# Margin comments on Cabrera–Mott growth under a scanning probe

**Beside "a biased tip oxidises the surface": the model.** A hydrogen-passivated Si(100) surface in humid air faces a tip that is negative with respect to the silicon. The bias magnitude is $V$ = 10 V and the temperature is $T$ = 300 K. The pulse begins at zero oxide thickness. A water bridge supplies oxygen-carrying anions of charge $-q$, with $q=e$ assumed. The whole bias drops across a flat oxide free of space charge, so the field has magnitude $V/h$.

Here $h$ is the total oxide thickness, from the buried silicon face to the top of the oxide. The height $p$ is measured from the surrounding silicon surface, which stays unoxidised, to the same top. The remaining parameters are assumed values of this model:

| Assumed parameter | Symbol | Value |
|---|---|---|
| distance from ion site to barrier top | $a$ | 0.2 nm |
| ions waiting per area | $N$ | 10 nm$^{-2}$ |
| oxide volume formed per ion | $\Omega$ | 0.02 nm$^3$ |
| attempt frequency | $\nu$ | 10¹³ s$^{-1}$ |
| zero-field barrier | $W$ | 1.3 eV |
| oxide volume / volume of silicon consumed | $b$ | 2.2 |

Two questions are put to the model. How high does the oxide stand when $dh/dt$ has fallen to a chosen cut-off $r_{\min}$ = 0.01 nm/s? How long a pulse makes it stand $p_*$ = 2 nm high?

**Beside "the field lowers the barrier": where the exponent comes from.** On its way to the barrier top an ion moves a distance $a$ along the electric force, which lowers the barrier from $W$ to $W-qaV/h$. Each crossing adds a volume $\Omega$ of oxide, so

$$\frac{dh}{dt}=N\Omega\nu\,e^{-(W-qaV/h)/kT}=u\,e^{h_1/h},$$

$$h_1=\frac{qaV}{kT},\qquad u=N\Omega\nu\,e^{-W/kT}.$$

In the model $h_1$ = 77.4 nm and $u$ = 2.90 × 10⁻¹⁰ nm/s. Because $\Omega$ is a volume of oxide, wherever that oxide lies, the equation governs the total thickness.

**Beside "reverse hops are dropped": what is dropped.** For a symmetric barrier with equally occupied sites on both sides, the field raises the reverse barrier by $qaV/h$. The ratio of reverse to forward hops is then $e^{-2h_1/h}$. At the cut-off thickness found below it equals 8.39 × 10⁻¹⁶.

**Beside "integrating": the missing step.** Separation of variables gives

$$ut=I(h)=\int_0^h e^{-h_1/x}\,dx .$$

Compare this integral with the trial function $G(x)=(x^2/h_1)e^{-h_1/x}$, which vanishes as $x\to0^+$ and has the derivative

$$G'(x)=\left(1+\frac{2x}{h_1}\right)e^{-h_1/x}.$$

For $0<x<h$ the bracket lies between 1 and $1+2h/h_1$. Therefore

$$I(h)<G(h)<\left(1+\frac{2h}{h_1}\right)I(h).$$

For $h\ll h_1$ one may thus replace $I$ by $G$, which gives

$$t\simeq\frac{h^2}{h_1u}e^{-h_1/h},\qquad \frac{h_1}{h}=\ln\frac{h^2}{h_1ut}.$$

**Beside the lower limit 0: a barrier that has vanished.** The hopping formula requires $qaV/h<W$, or $h>h_b=qaV/W$, which is 1.54 nm here. Below $h_b$, let the rate be held at $N\Omega\nu$. That stretch then takes $h_b/(N\Omega\nu)$ = 7.69 × 10⁻¹³ s. The integral assigns it less time, because its integrand there is smaller than $e^{-W/kT}$. The choice of rate below $h_b$ therefore changes a pulse by less than this time.

**Beside "limiting height": a rate criterion.** Setting $dh/dt=r_{\min}$ and taking the logarithm gives

$$h_{\lim}=\frac{qaV}{W-kT\ln(N\Omega\nu/r_{\min})},\qquad u<r_{\min}<N\Omega\nu .$$

The lower bound on $r_{\min}$ makes the denominator positive, and the upper bound keeps a barrier in place at $h_{\lim}$. The denominator does not contain $V$, so $h_{\lim}$ is proportional to $V$ when the other parameters are fixed. Growth does not stop there, since $dh/dt>u>0$ at every finite thickness.

## An attempt that is wrong

**Wrong from its third sentence onward.** "The cut-off formula gives $h_{\lim}$ = 4.46 nm. The integrated law gives the time for any thickness. The oxide grows on the silicon, so its height above the surroundings is its thickness, $p=h$. The oxide therefore stands 4.46 nm high at the cut-off. For a height of 2 nm I insert $h=p_*$ and obtain a pulse of

$$t_{\rm wrong}=\frac{p_*^2}{h_1u}e^{-h_1/p_*},$$

which is 2.83 × 10⁻⁹ s."

**The symptom: silicon from nowhere.** If $p=h$, the bottom of the oxide lies level with the original surface and no silicon has been consumed. Yet by the definition of $b$, an oxide 4.46 nm thick contains the silicon of a crystal layer $h_{\lim}/b$ = 2.03 nm thick. The model's anions and water bridge bring no silicon. The attempt violates conservation of silicon atoms.

**The faulty line.** It is $p=h$. The rate equation and its integral remain sound, but their variable $h$ includes oxide below the original surface. The attempt reads off a height where the formula returns a thickness, and then inserts a height where the formula requires a thickness.

## The mended derivation

**Beside "oxide height": the silicon balance.** Let $d$ be the depth of silicon consumed. The oxidised area keeps its lateral size, so all expansion is vertical. Geometry and conservation of silicon give

$$h=p+d,\qquad h=bd .$$

Eliminating $d$ yields

$$p=\beta h,\qquad \beta=1-\frac1b,\qquad d=\frac hb .$$

With the assumed $b$, the protruding fraction is $\beta$ = 0.545.

**Beside the rate equation: both constants change.** Substituting $h=p/\beta$ gives

$$\frac{dp}{dt}=\beta u\,e^{\beta h_1/p}.$$

The height obeys a law of the same form, with $\beta h_1$ in place of $h_1$ and $\beta u$ in place of $u$. For $p\ll\beta h_1$ its integral is

$$\frac{\beta h_1}{p}=\ln\frac{p^2}{\beta^2h_1ut}.$$

One factor $\beta$ in the logarithm comes from the length scale and the other from the speed.

**The first answer.** At the cut-off the oxide stands

$$p_{\lim}=\beta h_{\lim}=\frac{(1-1/b)\,qaV}{W-kT\ln(N\Omega\nu/r_{\min})}$$

above the surrounding silicon. In the model this is 2.43 nm, with 2.03 nm of oxide below the original surface. The height remains proportional to voltage, with a slope of 0.243 nm/V.

**The second answer.** A height $p_*$ requires a total thickness $p_*/\beta$ = 3.67 nm. The pulse is

$$t_*\simeq\frac{p_*^2}{\beta^2h_1u}e^{-\beta h_1/p_*},$$

which gives 0.412 s. Numerical evaluation of $I(p_*/\beta)/u$ gives 0.378 s, and the difference lies within the bound derived above.

## The size of the error

| Quantity | Wrong | Mended |
|---|---|---|
| height at cut-off | 4.46 nm | 2.43 nm |
| pulse for the chosen height | 2.83 × 10⁻⁹ s | 0.412 s |

**A constant factor in height.** The attempt overstates the height at the cut-off by the factor $1/\beta=b/(b-1)$ = 1.83. This is an excess of 83.3 percent. The factor does not contain $V$, so a plot of height against voltage stays straight under the slip and has the wrong slope.

**An exponential factor in time.** Dividing the two pulse formulas gives

$$\frac{t_*}{t_{\rm wrong}}=\frac{1}{\beta^2}\exp\left[\frac{(1-\beta)h_1}{p_*}\right].$$

In the model the ratio is 1.45 × 10⁸. The same factor $1/\beta$ that rescales a height enters the exponent when a time is sought. The pulse proposed by the attempt would give a total thickness of 2 nm and a height of $\beta p_*$ = 1.09 nm.

The plot below shows both pulse formulas against the chosen height, at a bias of 10 V and a temperature of 300 K, with the assumed parameters of the model held fixed. The mended pulse is longer by many powers of ten throughout, and the gap is widest for the lowest oxides.

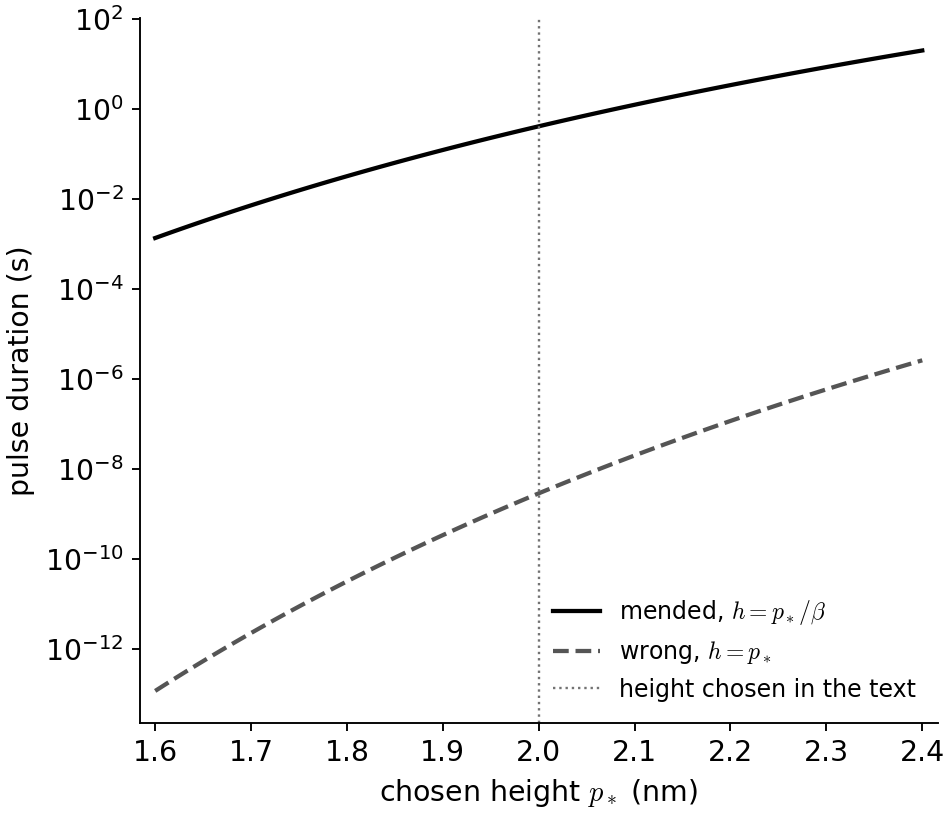

## Further gaps at the same result

**Beside "growth below the cut-off": whose growth?** The cut-off above refers to total thickness. If it refers instead to the height, $dp/dt=s_{\min}$, then $r_{\min}=s_{\min}/\beta$ and

$$p_{\lim}=\frac{\beta qaV}{W-kT\ln(\beta N\Omega\nu/s_{\min})}.$$

With $s_{\min}$ set to the same 0.01 nm/s, the height is 2.35 nm. It is smaller than before because the corresponding total rate is larger, and that rate is reached at a smaller thickness.

**Beside "the time to reach the limit": a shortcut.** At the cut-off $u\,e^{h_1/h_{\lim}}=r_{\min}$, so the integrated law reduces to

$$t_{\lim}\simeq\frac{h_{\lim}^2}{h_1r_{\min}}.$$

This is 25.7 s in the model. The thickness in this formula is the total one.

**Beside "linear in voltage": at fixed rate, not at fixed time.** Put $z=h_1/h$ in the integrated law:

$$z+2\ln z=\ln\frac{h_1}{ut}.$$

At fixed $t$, raising $V$ raises $h_1$ and hence $z$. Since $h/V=qa/(kTz)$, the thickness grows less than in proportion to $V$. The pulse $t_*$ gives a total thickness of 1.89 nm at half the bias and 3.67 nm at the full bias, which is less than twice as much.

**Beside "the slope yields the jump length": the slip in reverse.** Suppose $a$ is to be found from the slope of $p_{\lim}$ against $V$, with $W$, $N\Omega\nu$, $r_{\min}$ and $T$ known. Treating the height as total thickness returns $\beta a$ = 0.109 nm instead of the model's 0.2 nm. Dividing each height by $\beta$ before the fit restores $a$.